## Appendix: Response of thin-film resistivity to thickness and temperature

**Model.** Electron paths in a metal film of thickness $d$ start uniformly in depth and isotropically in direction. Each is straight and has the fixed length $\lambda$, unless it first meets a surface and ends there. The resistivity is taken as $\rho=C/\lambda_{\rm eff}$, where $\lambda_{\rm eff}$ is the mean path length and $C$ is a constant, so that the bulk value is $\rho_0=C/\lambda$.

The model film has $d$ = 3 nm and an assumed $\lambda$ = 6.6 nm at $T$ = 300 K, with the assumed law $\lambda\propto1/T$. The results belong to this model and hold for $k=d/\lambda\le1$.

**Question.** How does $\rho$ respond when the thickness is halved or doubled, or when the film is warmed to 400 K or cooled to 150 K?

**Reasoning.** Let $x$ be the distance from the starting point to the surface being approached, and $\mu$ the absolute cosine of the angle to the film normal. Both $x/d$ and $\mu$ are uniform between 0 and 1, and the path length is

$$\ell=\min(\lambda,\;x/\mu).$$

At fixed $x/d$ and $\mu$, increasing $d$ lengthens the cut paths and leaves the uncut ones unchanged. Increasing $\lambda$ does the reverse. Thinning and warming therefore raise $\rho$, while thickening and cooling lower it, each by a smaller factor than that applied to $d$ or $T$. Since $\rho_0\propto T$, a temperature change moves $\rho/\rho_0$ in the opposite direction to $\rho$.

**Calculation.** A path is uncut when $\mu<x/\lambda$. The average over direction is

$$\int_0^{x/\lambda}\lambda\,d\mu+\int_{x/\lambda}^1\frac{x}{\mu}\,d\mu=x\left(1+\ln\frac{\lambda}{x}\right).$$

Averaging over $0<x<d$ gives Thomson's estimate,

$$\frac{\lambda_{\rm eff}}{\lambda}=\frac{\rho_0}{\rho}=\frac{k}{2}\left(\ln\frac1k+\frac32\right).$$

The starting film has $k$ = 0.455, $\lambda_{\rm eff}$ = 3.43 nm and $\rho/\rho_0$ = 1.92.

The fraction of uncut paths is the mean of $x/\lambda$, namely $k/2$. Their share of the total path length is

$$w=\frac{k\lambda/2}{\lambda_{\rm eff}}=\frac{1}{\ln(1/k)+3/2},$$

here 0.437. Differentiating Thomson's formula gives

$$\frac{\partial\ln\rho}{\partial\ln d}=-(1-w),\qquad\frac{\partial\ln\rho}{\partial\ln T}=-\frac{\partial\ln\rho}{\partial\ln\lambda}=w.$$

For small, equal relative changes, thickness has the larger effect when $w<1/2$, that is, when $k<e^{-1/2}$. The starting film meets this condition.

Let primes mark the changed film, and put $u=\ln(k/k')$. Holding $w$ at its starting value gives a power-law estimate, while Thomson's formula gives the full response:

$$\left(\frac{\rho'}{\rho}\right)_{\rm est}=\frac{d}{d'}\,e^{-wu},\qquad\frac{\rho'}{\rho}=\frac{d}{d'}\,\frac{1}{1+wu}.$$

Because $e^{wu}>1+wu$ for $u\ne0$, the estimate lies below the full ratio for either sign of change.

The resistivity ratio $\rho'/\rho$ is plotted against $d'/d$ at fixed $T$ = 300 K and against $T'/T$ at fixed $d$ = 3 nm, with points for the four cases tabulated below. Each power-law estimate, with $w$ = 0.437, touches its full curve at the starting film and falls below it on both sides. The film's resistivity drops with thickness and rises with temperature, but it responds to temperature more weakly than the bulk, for which $\rho_0\propto T$.

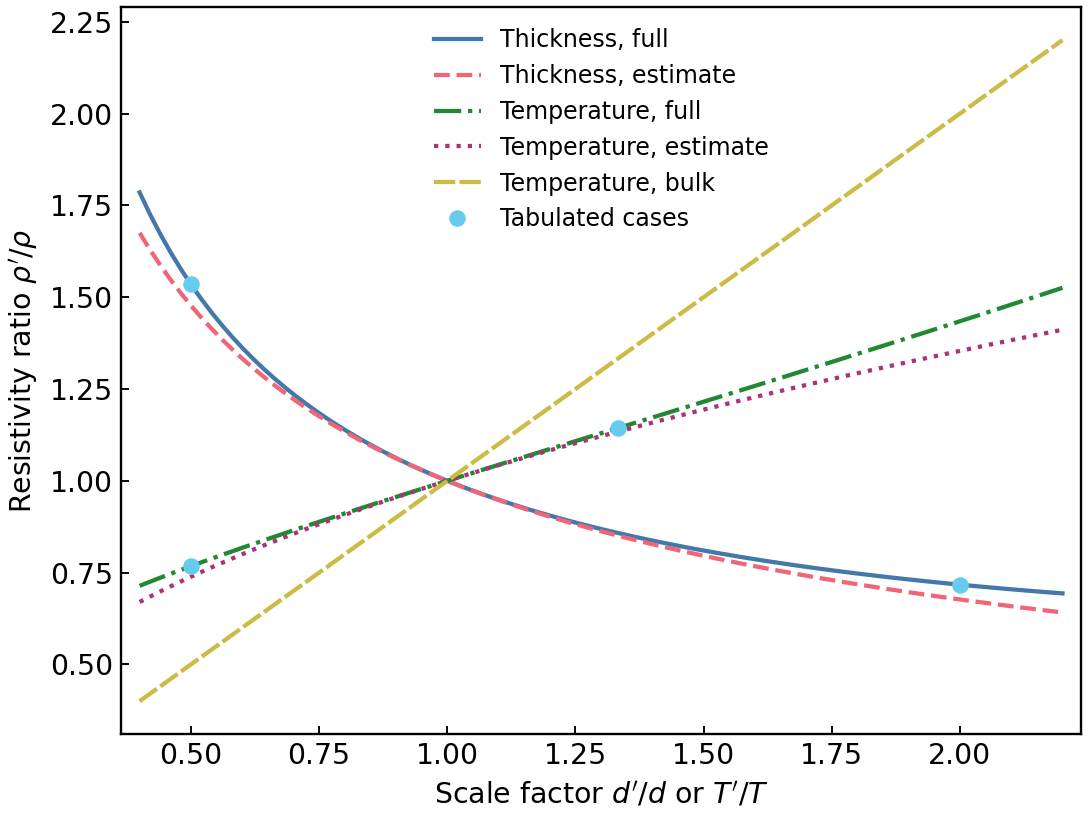

| Change | $k'$ | $\rho'/\rho$, estimate | $\rho'/\rho$, full | $\rho'/\rho_0'$ |
|---|---|---|---|---|
| $d$ halved | 0.227 | 1.48 | 1.54 | 2.95 |
| $d$ doubled | 0.909 | 0.677 | 0.717 | 1.38 |
| Warmed to 400 K | 0.606 | 1.13 | 1.14 | 1.65 |
| Cooled to 150 K | 0.227 | 0.739 | 0.768 | 2.95 |

**Answer.** Halving the thickness raises $\rho$ by 54%, and doubling it lowers $\rho$ by 28%. Warming raises $\rho$ by 14%, against 33% in the bulk. Cooling lowers it by 23%, against 50% in the bulk, so the cooled film conducts better although its ratio $\rho/\rho_0$ has grown from 1.92 to 2.95.